**Crossing of the Δ2 and Δ4 ground levels in a compressed (001) film**

**Premises and conventions**

A silicon film occupies 0 < z < L, with z along [001] and with x and y along [100] and [010]. L is the thickness of the film in its strained state. The six conduction-band valleys lie on the cube axes. The two on the z axis form the set Δ2, and the four on the x and y axes form the set Δ4. Strain is positive for extension. The derivation rests on these premises:

1. The strain is homogeneous and small, and energies are kept to first order in it. In the plane, e_xx = e_yy = e and e_xy = 0, with e = −|e| for compression. The top surface is free of traction.
2. Each valley edge is orbitally nondegenerate. Near its minimum the band is an ellipsoid with mass m_l along the valley axis and m_t across it, where m_l > m_t. The masses keep their unstrained values.
3. The envelope function of each valley vanishes at z = 0 and z = L. There is no electric field in the film, and coupling between valleys is left out.

The uniaxial deformation potential Ξ_u is taken as positive, and so are C11 and C12.

**Step 1: the strain normal to the film**

Homogeneous strain in a homogeneous film gives homogeneous stress. The stress components σ_xz, σ_yz and σ_zz vanish at the free surface, so they vanish throughout the film. For a cubic crystal with these axes, σ_xz = 2C44 e_xz and σ_yz = 2C44 e_yz. Since C44 > 0, both shear strains are zero. The remaining condition is

σ_zz = C11 e_zz + C12(e_xx + e_yy) = C11 e_zz + 2C12 e = 0,

which gives

e_zz = −(2C12/C11) e.

In-plane compression therefore extends the film along its normal. The difference between the normal and the in-plane strain is

e_zz − e_xx = −(1 + 2C12/C11) e = Γ|e|, with Γ = 1 + 2C12/C11. (1)

**Step 2: the shift of each valley edge**

Label states by wave vectors that deform with the lattice, and let p be the distance from the unstrained minimum. To first order in strain, the energy near a valley contains a shift independent of p, a term linear in both p and strain, and the quadratic band energy. Completing the square in p shows that the mixed term moves the minimum by an amount of first order in strain and lowers its energy by an amount of second order. The first-order edge shift is therefore the shift at p = 0.

For the valley on the positive z axis this shift is a linear function of the strain components:

U = A_xx e_xx + A_yy e_yy + A_zz e_zz + A_xy e_xy + A_xz e_xz + A_yz e_yz.

A quarter turn about z, combined with a fractional translation, is a symmetry of the diamond lattice and leaves this valley in place. It acts on the strain as

e_xx → e_yy, e_yy → e_xx, e_zz → e_zz,
e_xy → −e_xy, e_xz → −e_yz, e_yz → e_xz.

U must be unchanged for every strain. The first line requires A_xx = A_yy. The second line requires A_xy = −A_xy, together with A_yz = −A_xz and A_xz = A_yz. All three shear coefficients are therefore zero. With Ξ_d = A_xx and Ξ_u = A_zz − A_xx, the shift becomes

U_z = Ξ_d(e_xx + e_yy + e_zz) + Ξ_u e_zz.

Inversion carries this valley into the one on the negative z axis and leaves the strain unchanged, so both Δ2 valleys have the shift U_z. Cubic rotations carry the formula to the other axes:

U_x = Ξ_d(e_xx + e_yy + e_zz) + Ξ_u e_xx,
U_y = Ξ_d(e_xx + e_yy + e_zz) + Ξ_u e_yy.

Because e_xx = e_yy, the four Δ4 valleys share one shift. The term in Ξ_d is common to all six valleys and cancels in the difference. With equation (1),

S ≡ U_z − U_x = Ξ_u(e_zz − e_xx) = Ξ_u Γ|e|. (2)

S is positive under compression, so strain alone places the Δ2 edge above the Δ4 edge.

**Step 3: the confinement energy of each valley set**

Let m_x, m_y and m_z be the masses of a given valley along the three film axes, E_c the unstrained band edge and U the valley's strain shift. The envelope function F obeys

−(ħ²/2)[(1/m_x) ∂²F/∂x² + (1/m_y) ∂²F/∂y² + (1/m_z) ∂²F/∂z²] = (E − E_c − U)F.

The equation has no mixed derivatives because the axes of every ellipsoid coincide with the film axes. It therefore separates with F = exp(iq_x x + iq_y y) φ(z), where

−φ″ = k²φ, φ(0) = φ(L) = 0.

Multiplying by φ* and integrating by parts gives ∫|φ′|² dz = k² ∫|φ|² dz. The boundary terms vanish at the walls. A constant φ would have to be zero there, so k² > 0 for every nonzero solution. The condition at z = 0 leaves φ proportional to sin kz, and the condition at z = L then gives k = nπ/L with n = 1, 2, 3, … The energies are

E = E_c + U + ħ²q_x²/(2m_x) + ħ²q_y²/(2m_y) + n²π²ħ²/(2m_z L²).

The lowest energy of a valley has q_x = q_y = 0 and n = 1. The mass in the confinement term is the one along the film normal. This is m_l for Δ2, whose valley axis is the normal, and m_t for Δ4, whose valley axes lie in the plane. The two ground levels are

E(Δ2) = E_c + U_z + π²ħ²/(2m_l L²),
E(Δ4) = E_c + U_x + π²ħ²/(2m_t L²).

Since m_t < m_l, confinement raises Δ4 more than Δ2. Under compression this opposes the order set by strain.

**Step 4: the crossing thickness**

Subtracting the two levels and using equation (2) gives

D(L) ≡ E(Δ2) − E(Δ4) = Ξ_u Γ|e| − (π²ħ²/2L²)(1/m_t − 1/m_l). (3)

The levels cross where D = 0, that is, where

L² = π²ħ²(1/m_t − 1/m_l)/(2Ξ_u Γ|e|).

Every factor on the right is positive. Taking the positive root and restoring Γ gives the result:

**L_c = πħ √{ (1/m_t − 1/m_l) / [2Ξ_u(1 + 2C12/C11)|e|] }.** (4)

**Step 5: the order of the levels on each side**

Equation (4) is equivalent to (π²ħ²/2)(1/m_t − 1/m_l) = S L_c². Substitution in equation (3) gives

D(L) = S(1 − L_c²/L²). (5)

This function rises steadily with L, from negative values without bound as L → 0 towards S as L → ∞. There is therefore one crossing. For L < L_c confinement prevails and Δ2 is lowest; for L > L_c strain prevails and Δ4 is lowest. At half the crossing thickness D = −3S, and at twice the crossing thickness D = 3S/4.

The derivative of equation (5) is dD/dL = 2S L_c²/L³, which equals 2S/L_c at the crossing. A small thickness change δL there separates the levels by 2S|δL|/L_c to first order in δL.

Equation (4) also gives L_c ∝ |e|^(−1/2), so a fourfold compression halves the crossing thickness. For a film of fixed thickness L, solving D = 0 for the strain gives the compression that aligns the levels:

|e|_c = π²ħ²(1/m_t − 1/m_l)/(2Ξ_u Γ L²).

Under in-plane tension, e > 0, the strain term in D becomes −Ξ_u Γe. Both terms are then negative, and the ground levels do not cross at any finite thickness.

**Step 6: the level structure at the crossing**

At L = L_c the n = 1 levels of all six valleys coincide. The next level of each valley has n = 2 and lies above its own ground level by three times its confinement energy. This energy is smaller for Δ2, because m_l > m_t. The lowest excited subband edge therefore belongs to Δ2, at a height

G = 3π²ħ²/(2m_l L_c²)

above the common ground level. Using S = (π²ħ²/2L_c²)(m_l − m_t)/(m_t m_l), this becomes

G = 3S m_t/(m_l − m_t). (6)

**Numerical illustration: a silicon-on-insulator film**

The in-plane compression is |e| = 0.1 percent. The elastic constants of silicon are C11 = 165.64 GPa and C12 = 63.94 GPa (compiled values, Oses 2018, temperature not stated). The band parameters are assumed for the model: m_t = 0.2 m_e, m_l = 0.9 m_e and Ξ_u = 9 eV, where m_e is the free-electron mass.

The elastic factor is Γ = 1.77, and the film extends along its normal by 0.0772 percent. Equation (2) gives the strain splitting

S = Ξ_u Γ|e| = 15.9 meV.

Equation (4) then gives the crossing thickness

**L_c = 9.58 nm.**

At this thickness the confinement energies are 4.56 meV for Δ2 and 20.5 meV for Δ4. Their difference is 15.9 meV, which cancels the strain splitting. The separation of the ground levels changes with thickness at the rate 2S/L_c = 3.33 meV per nm, and the next subband edge lies G = 13.7 meV above the common ground level. These values belong to the model film with the assumed masses and deformation potential.

The Δ4 ground level falls more steeply with thickness than the Δ2 ground level and crosses it at L_c = 9.58 nm, so Δ2 is lowest in thinner films and Δ4 in thicker ones. Both levels are plotted against L at the fixed compression |e| = 0.1 percent, with the masses and Ξ_u given above, and their energies are measured from the strained Δ4 edge E_c + U_x. The horizontal line marks the strained Δ2 edge, which lies higher by S = 15.9 meV.

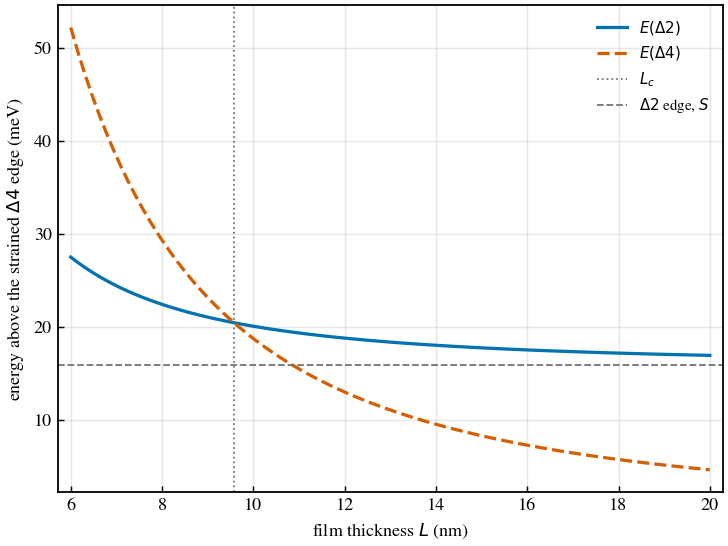

